# Gap and drive amplitude of a flux qubit from time-averaged populations

A strong microwave drive displaces the resonance of a flux qubit from its gap. This page derives Shirley's formula for the time-averaged transition probability and uses it to infer the gap and the drive amplitude from two population readings. It then carries the errors of the readings through to both parameters and compares the result with a third reading, the position of the peak.

## Model and conventions

The qubit is a model system of two states with persistent currents $\pm I_p$. Let $\tilde\sigma_x,\tilde\sigma_z$ be Pauli matrices in the basis of these states. At the symmetry point, with a microwave flux $\Phi\cos\omega t$ applied, the Hamiltonian is $-\tfrac12\hbar\omega_0\tilde\sigma_x-I_p\Phi\cos(\omega t)\,\tilde\sigma_z$.

Call the lower and upper eigenstates of the static term $|g\rangle$ and $|e\rangle$. With $\sigma_z=-\tilde\sigma_x=|e\rangle\langle e|-|g\rangle\langle g|$ and $\sigma_x=-\tilde\sigma_z$, the drive is transverse:

$$H(t)=\tfrac12\hbar\omega_0\,\sigma_z+\hbar A\cos(\omega t)\,\sigma_x,\qquad A=\frac{I_p\Phi}{\hbar}. \tag{1}$$

The unknowns are the gap $\omega_0$ and the amplitude $A$, both positive. Formulas use angular frequencies, and numerical values are quoted after division by $2\pi$. The results rest on four premises:

- The evolution is unitary under (1), with no further levels and no relaxation.
- Each run starts in $|g\rangle$ at a time $t_0$, when the drive is switched on abruptly. The phase $\omega t_0$ is uniformly distributed over the runs.
- The population of $|e\rangle$ is read after a duration $\tau=t-t_0$ and averaged over $\tau$ in the limit of a long window. The result of both averages is written $\bar P$.
- The amplitude $A$ is assumed to be the same at every drive frequency.

## The readings

The following values were made for this exercise and are rounded as data are.

| Reading | Quantity | Value | Standard error |
|---|---|---|---|
| 1 | $\bar P_1$ at $\omega_1/2\pi$ = 1.80 GHz | 0.366 | 0.003 |
| 2 | $\bar P_2$ at $\omega_2/2\pi$ = 3.60 GHz | 0.307 | 0.003 |
| 3 | drive frequency of the peak of $\bar P$ | 2.58 GHz | 0.02 GHz |

The three errors are independent and have zero mean, and $\omega_1$ and $\omega_2$ are treated as free of error. We take the peak to be the one-photon resonance, with no other resonance between $\omega_1$ and $\omega_2$. The problem is to find $\omega_0$ and $A$, with their errors, from readings 1 and 2.

## Shirley's formula

### The Floquet matrix

By Floquet's theorem, a Hermitian Hamiltonian of finite dimension and period $2\pi/\omega$ has a complete set of solutions $e^{-iq_\alpha t}|u_\alpha(t)\rangle$. The modes $|u_\alpha(t)\rangle$ are periodic and are orthonormal at each time. The quasienergies are $\varepsilon_\alpha=\hbar q_\alpha$.

Expand $H(t)=\sum_k H^{(k)}e^{ik\omega t}$ and $\langle a|u_\alpha(t)\rangle=\sum_n c^\alpha_{an}e^{in\omega t}$, where $a$ labels a fixed orthonormal basis. The Schrödinger equation then says that the coefficients $c^\alpha_{an}$ form an eigenvector, with eigenvalue $q_\alpha$, of the matrix

$$\langle a\,n|H_F|b\,m\rangle=\frac{H^{(n-m)}_{ab}}{\hbar}+n\omega\,\delta_{ab}\delta_{nm}. \tag{2}$$

Replacing $c_{an}$ by $c_{a,n-k}$ gives a copy of this eigenvector with eigenvalue $q_\alpha+k\omega$. Let $|L\rangle$ run over the normalised eigenvectors, all copies included, with eigenvalues $q_L$.

### The two averages

The propagator is $U(t,t_0)=\sum_\alpha e^{-iq_\alpha\tau}|u_\alpha(t)\rangle\langle u_\alpha(t_0)|$. Insert the Fourier series. A term with harmonic $n+k$ at time $t$ and harmonic $k$ at time $t_0$ carries the phase $e^{in\omega t}e^{-i(q_\alpha-k\omega)\tau}$. Its coefficients are the components $n$ and $0$ of the copy with eigenvalue $q_\alpha-k\omega$. Therefore

$$\langle b|U(t,t_0)|a\rangle=\sum_n e^{in\omega t}\sum_L\langle b\,n|L\rangle\langle L|a\,0\rangle\,e^{-iq_L\tau}. \tag{3}$$

Take the squared modulus and put $t=t_0+\tau$. Averaging over $t_0$ at fixed $\tau$ removes the cross terms between different $n$. Provided that the eigenvalues $q_L$ are all distinct, averaging over $\tau$ removes the cross terms between different $L$. What remains is

$$\bar P_{a\to b}=\sum_n\sum_L|\langle b\,n|L\rangle|^2\,|\langle L|a\,0\rangle|^2. \tag{4}$$

Define $w_{a\alpha}=\sum_n|c^\alpha_{an}|^2$, which by Parseval's theorem is the average of $|\langle a|u_\alpha(t)\rangle|^2$ over a period. In (4) the sum over $n$ gives $w_{b\alpha}$ for every copy of mode $\alpha$, and the sum over the copies then gives $w_{a\alpha}$:

$$\bar P_{a\to b}=\sum_\alpha w_{a\alpha}\,w_{b\alpha}. \tag{5}$$

### Two levels

The Hamiltonian (1) is traceless, so $\det U=1$ and the two modes have eigenvalues $q$ and $-q$ modulo $\omega$. The condition of distinct eigenvalues becomes the condition that $2q/\omega$ is not an integer.

Let $w_e$ and $w_g$ be the weights of the mode with eigenvalue $q$. Normalisation gives $w_e+w_g=1$. By completeness the other mode has the weights $1-w_e=w_g$ and $1-w_g=w_e$, so (5) reads $\bar P=2w_ew_g$.

Since $\partial H_F/\partial\omega_0=\sigma_z/2$, the Hellmann–Feynman theorem gives the slope

$$s\equiv\left(\frac{\partial q}{\partial\omega_0}\right)_{A,\omega}=\frac{w_e-w_g}{2}.$$

Hence $w_e=\tfrac12+s$ and $w_g=\tfrac12-s$, and we obtain Shirley's formula:

$$\boxed{\;\bar P=\frac12\left[1-4\left(\frac{\partial q}{\partial\omega_0}\right)^2\right]\;} \tag{6}$$

No expansion in $A$ was made. The formula shows that $\bar P\le\tfrac12$. We call the attainment of this bound a resonance, so resonances lie at $\partial q/\partial\omega_0=0$. Each population reading fixes the magnitude of the slope, $|s|=\tfrac12\sqrt{1-2\bar P}$.

## Computing the slope and its derivatives

The drive in (1) exchanges $g$ and $e$ while changing $n$ by $\pm1$, so $H_F$ splits into two blocks. The block containing $|g\,0\rangle$ is a chain with $g$ at even $n$ and $e$ at odd $n$. Its matrix is real and symmetric:

$$K=\omega N+\omega_0Z+AX,\qquad N_{nn}=n,\quad Z_{nn}=-\tfrac12(-1)^n,\quad X_{n,n\pm1}=\tfrac12, \tag{7}$$

with all other entries zero. We keep the 12 sites $n=-6,\dots,5$ and take for $q$ the seventh eigenvalue from the bottom. For $\omega>\omega_0/3$ this is the eigenvalue that tends, as $A\to0$, to the larger of the diagonal entries at $n=0$ and $n=-1$.

With $|L\rangle$ its real eigenvector, the slope is $s=\langle L|Z|L\rangle$. First-order perturbation theory gives $\delta|L\rangle=R\,\delta K|L\rangle$, where $R=\sum_{L'\ne L}|L'\rangle\langle L'|/(q-q_{L'})$ and the sum runs over the other eigenvectors of $K$. It follows that

$$\frac{\partial s}{\partial\omega_0}=2\langle L|ZRZ|L\rangle,\qquad\frac{\partial s}{\partial A}=2\langle L|ZRX|L\rangle. \tag{8}$$

## Inferring the parameters

### Starting values

Keeping the two sites $n=0$ and $n=-1$ alone is the rotating-wave approximation. The upper eigenvalue is then $q=-\tfrac12\omega+\tfrac12\sqrt{(\omega_0-\omega)^2+A^2}$, and (6) gives

$$s=\frac{x}{2\sqrt{1+x^2}},\qquad\bar P=\frac{1}{2(1+x^2)},\qquad x=\frac{\omega_0-\omega}{A}. \tag{9}$$

The slope is positive below the resonance and negative above it. Reading 3 puts the resonance between $\omega_1$ and $\omega_2$, so we assign the signs $s_1>0>s_2$, here and in the full chain. The readings then give $s_1$ = 0.2588 and $s_2$ = -0.3106.

Inverting (9) gives $x_i=\pm\sqrt{1/(2\bar P_i)-1}$ with the same signs. Because $x$ is linear in $\omega$, the two values determine both parameters:

$$A^{(0)}=\frac{\omega_2-\omega_1}{x_1-x_2},\qquad\omega_0^{(0)}=\omega_1+A^{(0)}x_1. \tag{10}$$

### Newton iteration on the chain

Collect the unknowns in $\theta=(\omega_0,A)^T$. Let $J$ be the matrix whose row $i$ holds the two derivatives (8) at the drive frequency $\omega_i$. Newton's method for the equations $s(\omega_i;\theta)=s_i$ is

$$\theta^{(k+1)}=\theta^{(k)}+J^{-1}\begin{pmatrix}s_1-s(\omega_1;\theta^{(k)})\\ s_2-s(\omega_2;\theta^{(k)})\end{pmatrix}, \tag{11}$$

with $J$ evaluated at $\theta^{(k)}$. Starting from (10), the iterates are:

| Step | $\omega_0/2\pi$ (GHz) | $A/2\pi$ (GHz) |
|---|---|---|
| 0 | 2.5791 | 1.2876 |
| 1 | 2.3871 | 1.3232 |
| 2 | 2.3931 | 1.2985 |
| 3 | 2.3929 | 1.2988 |

At step 3 the chain reproduces both readings:

| Reading | $\bar P$ from (6) | $2q/\omega$ | $2\pi J_{i1}$ (1/GHz) | $2\pi J_{i2}$ (1/GHz) |
|---|---|---|---|---|
| 1 | 0.3660 | -0.171 | 0.2171 | -0.0669 |
| 2 | 0.3070 | -0.536 | 0.1672 | 0.1913 |

Neither value of $2q/\omega$ is an integer, so the condition behind (6) is met. Both drive frequencies exceed $\omega_0/3$. Lengthening the chain to 20 sites changes each slope by less than one part in a million. The determinant $D=J_{11}J_{22}-J_{12}J_{21}$ is nonzero, so by the inverse function theorem the solution is locally unique.

## How the errors carry through

### From populations to parameters

We work to first order in the errors $\delta\bar P_i$. Differentiating (6) gives $\delta\bar P_i=-4s_i\,\delta s_i$, and the definition of $J$ gives $\delta s_i=\sum_jJ_{ij}\,\delta\theta_j$. Solving these for $\delta\theta$ yields

$$\delta\theta=B\begin{pmatrix}\delta\bar P_1\\ \delta\bar P_2\end{pmatrix},\qquad B=\frac{1}{4D}\begin{pmatrix}-J_{22}/s_1&J_{12}/s_2\\ J_{21}/s_1&-J_{11}/s_2\end{pmatrix}. \tag{12}$$

At the solution, the entries of $B/2\pi$ are:

| Parameter | Per unit of $\bar P_1$ (GHz) | Per unit of $\bar P_2$ (GHz) |
|---|---|---|
| $\omega_0/2\pi$ | -3.50 | 1.02 |
| $A/2\pi$ | 3.06 | 3.31 |

For independent errors of common standard deviation $\sigma_P$, the expectation of $\delta\bar P_i\,\delta\bar P_j$ is $\sigma_P^2\delta_{ij}$. The covariance matrix of the parameters is therefore

$$C=\sigma_P^2\,BB^T. \tag{13}$$

The square roots of its diagonal entries are the standard errors, and the inferred parameters of the model are

- **gap:** $\omega_0/2\pi$ = 2.393 ± 0.011 GHz,
- **amplitude:** $A/2\pi$ = 1.299 ± 0.014 GHz.

Their correlation coefficient is $C_{12}/\sqrt{C_{11}C_{22}}$ = -0.45, and the drive strength relative to the gap is $A/\omega_0$ = 0.54.

### Where a reading is informative

Column $i$ of $B$ contains the factor $1/s_i$, which diverges at a resonance. There $\bar P$ is stationary with respect to both parameters, so the height of the peak carries no first-order information about them.

In the two-site model (9) the trade-off can be solved in closed form. Differentiation gives $\delta x=-(1+x^2)^2\,\delta\bar P/x$. The factor $(1+x^2)^2/|x|$ is least where $4x^2=1+x^2$, that is at $x^2=1/3$. In that model a reading of given error fixes the scaled detuning best at $\bar P=3/8$.

### A common calibration error

Suppose that the readout multiplies both populations by $1+\eta$. Then $\delta\bar P_i=\eta\bar P_i$, and the two errors are fully correlated. They enter through (12) and are not contained in (13). An assumed $\eta$ = 0.01 changes the inferred $\omega_0/2\pi$ by -9.7 MHz and the inferred $A/2\pi$ by 21.4 MHz.

## Comparison with the peak position

By (6), the resonance frequency $\omega_r$ solves $s(\omega_r;\theta)=0$. Multiplying $\omega$, $\omega_0$ and $A$ by a common positive factor multiplies $K$ by that factor and leaves its eigenvectors unchanged. Thus $s$ is homogeneous of degree zero, and Euler's theorem gives

$$\omega\,\frac{\partial s}{\partial\omega}=-\omega_0\frac{\partial s}{\partial\omega_0}-A\frac{\partial s}{\partial A}. \tag{14}$$

This supplies the derivative for Newton's method in $\omega$. It also gives the error of the prediction. Requiring that $s$ stay zero when the parameters change leads to

$$\delta\omega_r=\gamma^T\delta\theta,\qquad\gamma=\frac{\omega_r}{\omega_0\,\partial s/\partial\omega_0+A\,\partial s/\partial A}\begin{pmatrix}\partial s/\partial\omega_0\\ \partial s/\partial A\end{pmatrix}, \tag{15}$$

with the derivatives taken at $\omega_r$. The components are $\gamma_1$ = 0.924 and $\gamma_2$ = 0.277, and the variance of $\omega_r$ is $\gamma^TC\gamma$.

The predicted peak lies at $\omega_r/2\pi$ = 2.571 ± 0.009 GHz. Reading 3 entered the inference through the choice of signs and not through its value, so its variance adds to that of the prediction. The combined standard error is 0.022 GHz. Reading and prediction differ by 0.009 GHz, which is less than this error.

## Why the peak is not the gap

The predicted peak lies 179 MHz above the inferred gap. The sites omitted from (9) account for this. In second-order perturbation theory, the neighbour $n=1$ lowers the diagonal entry at $n=0$ by $A^2/[4(\omega+\omega_0)]$, and the neighbour $n=-2$ raises the entry at $n=-1$ by the same amount. To second order in $A$, the shifted entries coincide at

$$\omega-\omega_0=\frac{A^2}{4\omega_0}. \tag{16}$$

This is the Bloch–Siegert shift. For the inferred parameters it amounts to 176 MHz.

The two-site model places the peak at $\omega_0$ itself. Its estimate from (10), 2.579 GHz, agrees with reading 3 within the error of that reading, yet it exceeds the gap inferred from the chain by 17 standard errors of that gap. The two-site model thus fits all three readings while returning a displaced gap. The two descriptions differ in their response to the drive: the peak of (9) does not depend on $A$, whereas (15) gives $\partial\omega_r/\partial A=\gamma_2>0$. A measurement of the peak position as a function of amplitude therefore distinguishes them.

The two-site model's fit with a displaced gap can be seen by plotting $\bar P$ against the drive frequency at fixed $\omega_0$ and $A$. The chain, with $\omega_0/2\pi$ = 2.393 GHz and $A/2\pi$ = 1.299 GHz, and the two-site model (9), with its own estimates 2.579 GHz and 1.288 GHz, both pass through readings 1 and 2 and peak close to reading 3. Given the parameters of the chain instead, (9) peaks at the inferred gap, 179 MHz below the peak of the chain, and misses the readings.

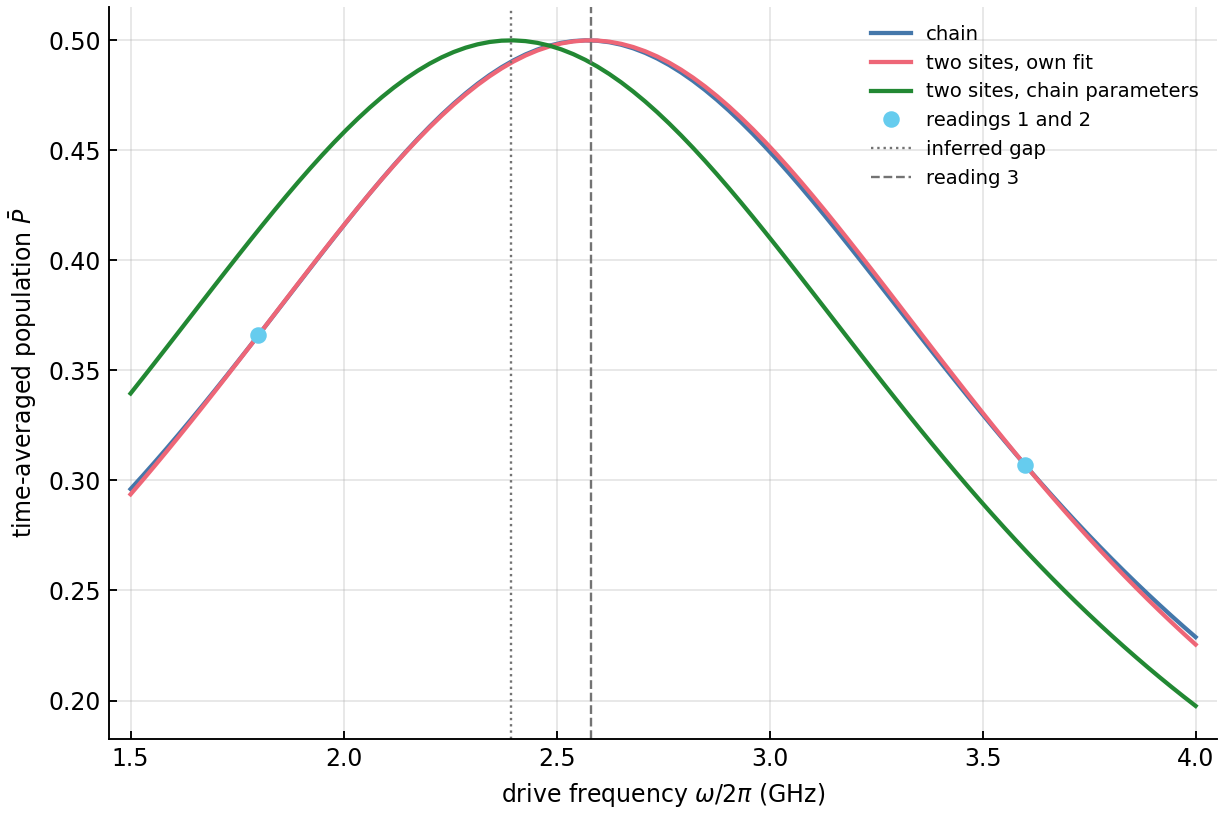

